# Ring-down and steady absorption in a light trap

Two experiments on one slab: send in a short pulse and record how the stored light leaks out, or illuminate steadily and measure what is absorbed. The calculated curves describe an ideal trap, 50 µm thick, with refractive index $n=3.5$, randomized ray directions and a lossless rear mirror. A plain block crossed once serves as the reference.

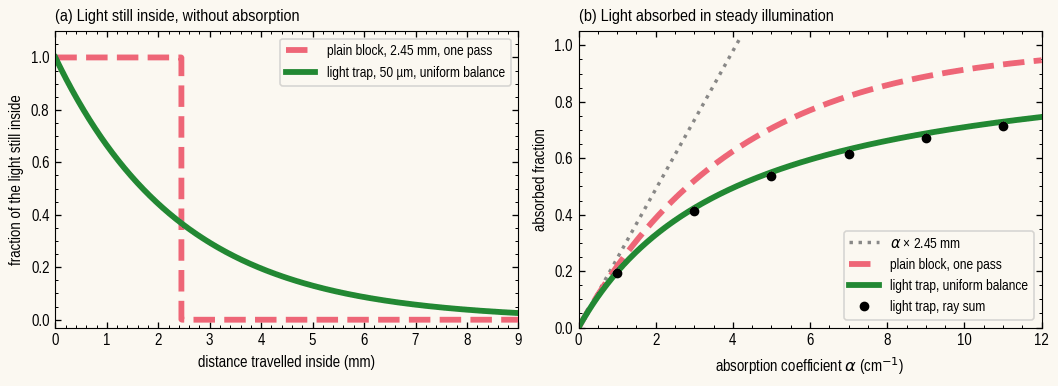

**1. In (a), the green curve meets the vertical salmon drop at the height an exponential has after one decay length.**
The decay length of the trap therefore equals the length of the block. The areas under the two curves are then equal too, if the green tail is followed beyond the frame. For a surviving fraction $S(\ell)$ after distance $\ell$, this area is the mean path $L=\int_0^\infty S\,d\ell$. A slab 50 µm thick thus gives light the same average journey as a block 49 times thicker, the factor being $4n^2$.

**2. In (b), both curves leave the origin along the same dotted line.**
Weak absorption takes a fraction $\alpha\ell$ from a ray of path $\ell$, so only the mean path matters. The dotted line reaches 1 near $\alpha=4.1\ \mathrm{cm^{-1}}$, which gives $L\approx1/4.1\ \mathrm{cm}\approx2.4\ \mathrm{mm}$. That is the distance at the drop in (a), now obtained without a clock. In a pulse experiment it would appear as a decay time $L/v_g$, with $v_g$ the group speed: roughly 30 ps if the group index is also near 3.5.

**3. At the $\alpha$ where the dotted line reaches 1, the green curve has the height expected of two equally fast competing losses.**
Per unit distance, stored light escapes at the rate $1/L$ and is absorbed at the rate $\alpha$. The absorbed share is

$$A=\frac{\alpha}{\alpha+1/L}.$$

The steady experiment thus offers a second way to find the decay length, from a height instead of an initial slope. This one relies on the decay being exponential.

**4. The green curve bends away from the dotted line sooner than the salmon one.**
At $\alpha=2\ \mathrm{cm^{-1}}$ the dotted line stands at 0.49, the salmon curve near 0.39 and the green near 0.33. The shortfalls are about 0.10 and 0.16, a ratio of 1.6. Towards the origin this ratio tends to 2, because the leading shortfall is $\alpha^2\langle\ell^2\rangle/2$, and an exponential distribution of paths has $\langle\ell^2\rangle=2L^2$ where the block has $L^2$. The initial slope measures the mean path; the initial bending measures its spread.

**5. At the right edge of (b), the trap still loses about a quarter of the light, the block only about a twentieth.**
The cause is at the left edge of (a). By 1 mm the green curve has already lost about a third of its light, while the block has lost none. Strong absorption cannot catch light that leaves early, and the long journeys in the green tail cannot make up for it: light on those paths is mostly absorbed well before their end.

**6. The two panels are therefore one function seen twice.**
With absorption switched on, the light remaining after distance $\ell$ is $S(\ell)e^{-\alpha\ell}$, and the next step $d\ell$ absorbs a fraction $\alpha\,d\ell$ of it. Hence

$$A(\alpha)=\alpha\int_0^\infty S(\ell)\,e^{-\alpha\ell}\,d\ell .$$

Steady absorption is $\alpha$ times the Laplace transform of the ring-down. Small $\alpha$ weighs the whole decay; large $\alpha$ weighs its beginning. The relation needs no exponential decay, only that $\alpha$ can be varied while the refractive index and the scattering stay fixed.

**7. The black points begin on the green curve and then run slightly below it.**
They come from summing rays between a flat front and a diffusely scattering mirror, without assuming that the stored light stays uniform and isotropic. The agreement at small $\alpha$ says that the mean path is practically unchanged. The later deficit says that the paths are not distributed quite exponentially. Here the reason is the grazing rays: a single crossing can be very long for them, so they are depleted first. In a steady measurement, a departure of this kind from $\alpha L/(1+\alpha L)$ would be the sign that the matching ring-down is not a single exponential.